# Inferring ligand removal and burial from the chloride in hafnia films

## The question

Hafnia is grown from HfCl$_4$ and water at 300 °C. A chloride ligand that survives one water pulse is not yet an impurity of the finished film. The next metal pulse may cover it, or may leave it exposed to another water pulse. Two probabilities therefore govern the chloride content: the survival of an exposed ligand in a water pulse, and the burial of a survivor in a metal pulse. The task is to find both from the total chlorine in films of different cycle number.

The data below are made for this exercise and rounded as measured data are. The inferred parameters thus belong to the model and to these data.

## Data

Each film starts on a chloride-free, hydroxylated hafnia surface and ends with a water pulse and a purge. The areal chlorine density $C_N$ after $N$ complete cycles counts exposed and buried chlorine alike.

| Cycles $N$ | $C_N$ (nm$^{-2}$) |
|---:|---:|
| 5 | 1.06 |
| 10 | 1.68 |
| 15 | 2.37 |
| 20 | 3.00 |
| 25 | 3.71 |
| 30 | 4.33 |

The readings have independent errors with the standard deviation $s=$ 0.03 nm$^{-2}$, rounding included. On separate samples, the chlorine density was read before and after one metal pulse. It rose by $n_0=$ 4.00 nm$^{-2}$, with a standard error $\sigma_n=$ 0.10 nm$^{-2}$ that is independent of the errors in the table.

## Model

The premises are as follows.

1. Every metal pulse adds $n_0$ exposed chloride ligands per area. This number is net of the chlorine that leaves as HCl during the pulse.
2. The same pulse buries a fraction $b$ of the old ligands that survived the preceding water pulse. It removes none of them and buries none of the new ones.
3. Every water pulse leaves a fraction $f$ of all exposed ligands, old and new. Buried ligands stay in the film.
4. The values of $n_0$, $b$ and $f$ are the same in every cycle, with $0<b<1$ and $0<f<1$.

Premise 2 explains why the separate measurement gives $n_0$: burial moves chlorine from the exposed to the buried population without changing the total.

Let $x_k$ be the exposed density after the water pulse of cycle $k$, with $x_0=0$. The next metal pulse buries $bx_k$ and leaves $(1-b)x_k+n_0$ exposed. After the next water pulse,

$$x_{k+1}=f\left[(1-b)x_k+n_0\right].$$

With $r=f(1-b)<1$, the solution is

$$x_k=x\,(1-r^k),\qquad x=\frac{fn_0}{1-f(1-b)}.$$

The steady burial per cycle is therefore

$$B=bx=\frac{bfn_0}{1-f(1-b)}.$$

The history of a single ligand gives the same result. A new ligand survives its first water pulse and is then buried with probability $fb$. Each earlier escape from burial, followed by survival of another water pulse, contributes a factor $f(1-b)$. The total burial probability is

$$\frac{B}{n_0}=fb\sum_{j=0}^{\infty}\left[f(1-b)\right]^j=\frac{fb}{1-f(1-b)}.$$

## Why the steady burial is not enough

Solving the expression for $B$ for the survival fraction gives

$$f=\frac{B}{bn_0+(1-b)B}.$$

For given $B$ and $n_0$, every $b$ between 0 and 1 yields an admissible $f$. The steady burial thus fixes a curve in the plane of $b$ and $f$, not a point. Since $n_0>B$, $f$ falls along this curve as $b$ rises.

Counting the HCl released by a steady water pulse does not resolve the ambiguity. Before that pulse the exposed density is $n_0+(1-b)x$, and after it the density is $x$. The number removed is

$$n_0+(1-b)x-x=n_0-B,$$

which contains the same combination of $b$ and $f$ as before. Here the second piece of information comes from the intercept of the straight line that the total chlorine approaches with growing cycle number.

## What the intercept contains

After $N$ complete cycles, the film holds the ligands buried by $N$ metal pulses and those still exposed:

$$C_N=\sum_{k=0}^{N-1}bx_k+x_N.$$

Inserting $x_k$ and summing the geometric series gives

$$C_N=BN+A(1-r^N),\qquad A=x\left(1-\frac{b}{1-r}\right).$$

Once $r^N$ is small enough to drop, the data follow a straight line with slope $B$ and intercept $A$. To simplify the intercept, define

$$D=(1-b)x=x-B,$$

the density of old survivors that remain exposed through a steady metal pulse. The steady balance reads $x=f(n_0+D)$, and the definition of $x$ gives $1-r=fn_0/x$. Hence

$$A=x-\frac{Bx}{fn_0}=x-\frac{B(n_0+D)}{n_0}=D\left(1-\frac{B}{n_0}\right).$$

The intercept is thus proportional to the population that escapes burial and meets water again. It vanishes for $b=1$, where every survivor has a single chance of removal.

The point at which growth stops matters. Just after the metal pulse of cycle $N$, the total is $C_{N-1}+n_0$. Its straight line has the same slope but the intercept $A-B+n_0$. The formulas below apply to films that end with the water pulse.

## Inversion

The three relations $A=D(1-B/n_0)$, $x=B+D$ and $x=f(n_0+D)$ give, in order,

$$D=\frac{An_0}{n_0-B},\qquad b=\frac{B}{B+D},\qquad f=\frac{B+D}{n_0+D}.$$

For $A>0$ and $0<B<n_0$, $D$ is positive and both fractions lie between 0 and 1. Each such set of $A$, $B$ and $n_0$ therefore has one solution.

The line is fitted by least squares. With $m=6$ readings, means $\bar N$ and $\bar C$, and $S=\sum_i(N_i-\bar N)^2$,

$$B=\frac{1}{S}\sum_i(N_i-\bar N)C_i,\qquad A=\bar C-\bar N B.$$

The data give

- slope $B=$ 0.1318 nm$^{-2}$ per cycle;
- intercept $A=$ 0.385 nm$^{-2}$.

The inversion then proceeds in three steps:

- survivors left exposed by a metal pulse: $D=$ 0.398 nm$^{-2}$;
- survivors after a water pulse: $x=B+D=$ 0.530 nm$^{-2}$;
- fractions: $b=$ 0.249 and $f=$ 0.1204.

Two checks concern the straight line. The inferred fractions give $r=$ 0.0904. At the smallest cycle number the dropped term $Ar^N$ is 2.3 × 10⁻⁶ nm$^{-2}$, less than a hundredth of the reading error. The sum of squared residuals divided by $s^2$ is 2.52. Its expected value for a correct straight line with two fitted parameters is $m-2=4$, so the scatter is no larger than the stated errors lead one to expect.

Had every survivor been taken as buried at once, the survival fraction would have been read as $B/n_0=$ 0.0330. The inferred $f$ is 3.65 times as large. The difference is the chloride that survives one water pulse but is removed by a later one.

The three lines in the figure are parallel and differ only in their intercepts. They show the straight-line limit of $C_N$ for $b=$ 0.1, for the inferred $b=$ 0.249 and for $b=1$, with $B=$ 0.1318 nm$^{-2}$ per cycle and $n_0=$ 4.00 nm$^{-2}$ held fixed and $f$ adjusted to keep $B$ unchanged. The readings follow the middle line, so the intercept selects the burial fraction that the slope leaves open.

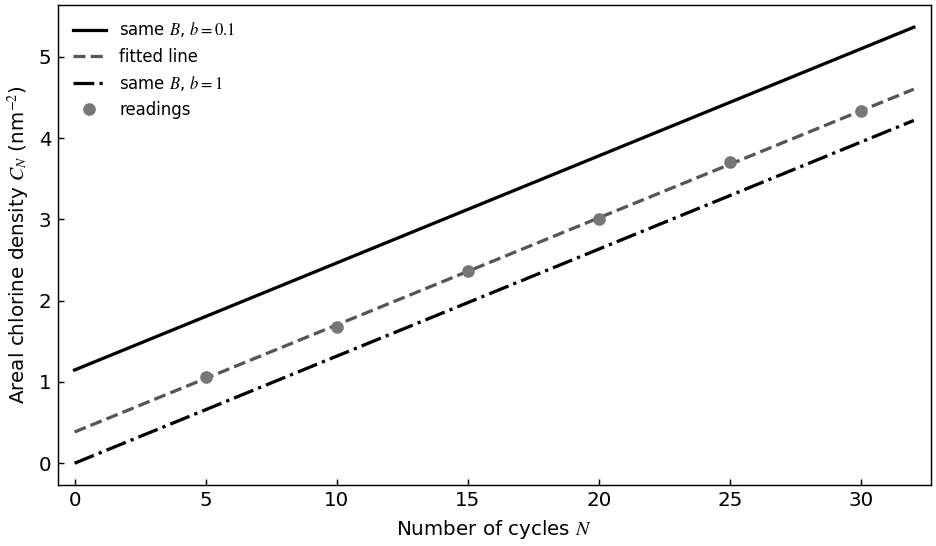

## How the errors carry through

### Errors of the line

Both $A$ and $B$ are linear in the readings. Independent errors of equal standard deviation $s$ give

$$\sigma_B^2=\frac{s^2}{S},\qquad
\sigma_A^2=s^2\left(\frac1m+\frac{\bar N^2}{S}\right),\qquad
\operatorname{cov}(A,B)=-\frac{\bar N s^2}{S}.$$

The covariance is negative because the fitted line passes through $(\bar N,\bar C)$: a steeper line about that point meets the axis $N=0$ lower down. Numerically, $\sigma_B=$ 0.0014 nm$^{-2}$ and $\sigma_A=$ 0.028 nm$^{-2}$.

### Sensitivities

Subscripts $A$, $B$ and $n$ on $b$ and $f$ denote partial derivatives with respect to $A$, $B$ and $n_0$, the other two being held fixed. From $D=An_0/(n_0-B)$,

$$\frac{\partial D}{\partial A}=\frac{n_0}{n_0-B},\qquad
\frac{\partial D}{\partial B}=\frac{D}{n_0-B},\qquad
\frac{\partial D}{\partial n_0}=-\frac{BD}{n_0(n_0-B)}.$$

The chain rule gives for the burial fraction

$$b_A=-\frac{Bn_0}{x^2(n_0-B)},\qquad
b_B=\frac{D(n_0-2B)}{x^2(n_0-B)},\qquad
b_n=\frac{B^2D}{x^2n_0(n_0-B)},$$

and for the survival fraction

$$f_A=\frac{n_0}{(n_0+D)^2},\qquad
f_B=\frac{n_0+2D}{(n_0+D)^2},\qquad
f_n=-\frac{x+BD/n_0}{(n_0+D)^2}.$$

### Variances

To first order in the errors,

$$\sigma_b^2=b_A^2\sigma_A^2+b_B^2\sigma_B^2+2b_Ab_B\operatorname{cov}(A,B)+b_n^2\sigma_n^2,$$

and $\sigma_f^2$ follows when $b$ is replaced by $f$ throughout. The signs of the cross terms differ. Here $n_0>2B$, so $b_A$ and $b_B$ have opposite signs, and the negative covariance enlarges $\sigma_b$. The derivatives $f_A$ and $f_B$ are both positive, so the same covariance reduces $\sigma_f$.

| Source of error | Part of $\sigma_b$ | Part of $\sigma_f$ |
|---|---:|---:|
| Film readings, through $A$ and $B$ | 0.015 | 0.0055 |
| Chloride added per metal pulse, $n_0$ | 1.6 × 10⁻⁴ | 0.0028 |
| Both, added in quadrature | 0.015 | 0.0061 |

The result of the inverse problem is

$b=$ 0.249 ± 0.015 and $f=$ 0.1204 ± 0.0061,

with one standard error each. The film readings contribute more than $n_0$ to both errors.

The first-order treatment of $b$ can be tested by moving the intercept through its full standard error at fixed $B$ and $n_0$. Raising $A$ by $\sigma_A$ changes $b$ by −0.0129, and lowering it by the same amount changes $b$ by 0.0144. The linear estimate has the magnitude 0.0136. Both changes agree with it in magnitude to within a tenth.

### Correlation of the two fractions

The two results share the same readings, so their errors can be correlated:

$$\operatorname{cov}(b,f)=b_Af_A\sigma_A^2+b_Bf_B\sigma_B^2+(b_Af_B+b_Bf_A)\operatorname{cov}(A,B)+b_nf_n\sigma_n^2.$$

The correlation coefficient $\operatorname{cov}(b,f)/(\sigma_b\sigma_f)$ is −0.89. Its negative sign matches the falling curve of constant burial: a larger $b$ with a smaller $f$ can leave the slope unchanged. 

## Two predictions

### A film of one cycle

After a single cycle nothing has been buried, because no old survivor was present when the metal pulse arrived. The model predicts

$$C_1=fn_0.$$

The variance of this product must include the dependence of $f$ on $n_0$. Its derivatives with respect to $A$, $B$ and $n_0$ are $n_0f_A$, $n_0f_B$ and $f+n_0f_n$. The prediction is 0.482 ± 0.022 nm$^{-2}$. A one-cycle film was not used in the fit, so its reading would test whether the product $fn_0$ has the inferred value in the first cycle.

### Two water pulses per cycle

Suppose that a second water pulse follows the first after a purge, and that each leaves the same fraction $f$ of the exposed ligands. Let $b$ and $n_0$ be unchanged. The survival fraction per cycle becomes $f^2$, and the ratio of the new steady burial to the old one is

$$\rho=\frac{f\left[1-f(1-b)\right]}{1-f^2(1-b)}.$$

Because $f^2<f$, the numerator's bracket is smaller than the denominator, and $\rho<f$. The extra pulse therefore lowers the burial by more than the factor $f$. It removes ligands directly, and it also shrinks the old population that later metal pulses can bury.

The derivatives are

$$\frac{\partial\rho}{\partial f}=\frac{1-2f(1-b)+f^2(1-b)}{\left[1-f^2(1-b)\right]^2},\qquad
\frac{\partial\rho}{\partial b}=\frac{f^2(1-f)}{\left[1-f^2(1-b)\right]^2}.$$

The error of the ratio follows from

$$\sigma_\rho^2=\left(\frac{\partial\rho}{\partial f}\right)^2\sigma_f^2+\left(\frac{\partial\rho}{\partial b}\right)^2\sigma_b^2+2\,\frac{\partial\rho}{\partial f}\frac{\partial\rho}{\partial b}\operatorname{cov}(b,f).$$

The inferred fractions give $\rho=$ 0.1107 ± 0.0050. Under the stated premises, the second water pulse lowers the steady chloride burial from 0.132 to 0.0146 nm$^{-2}$ per cycle.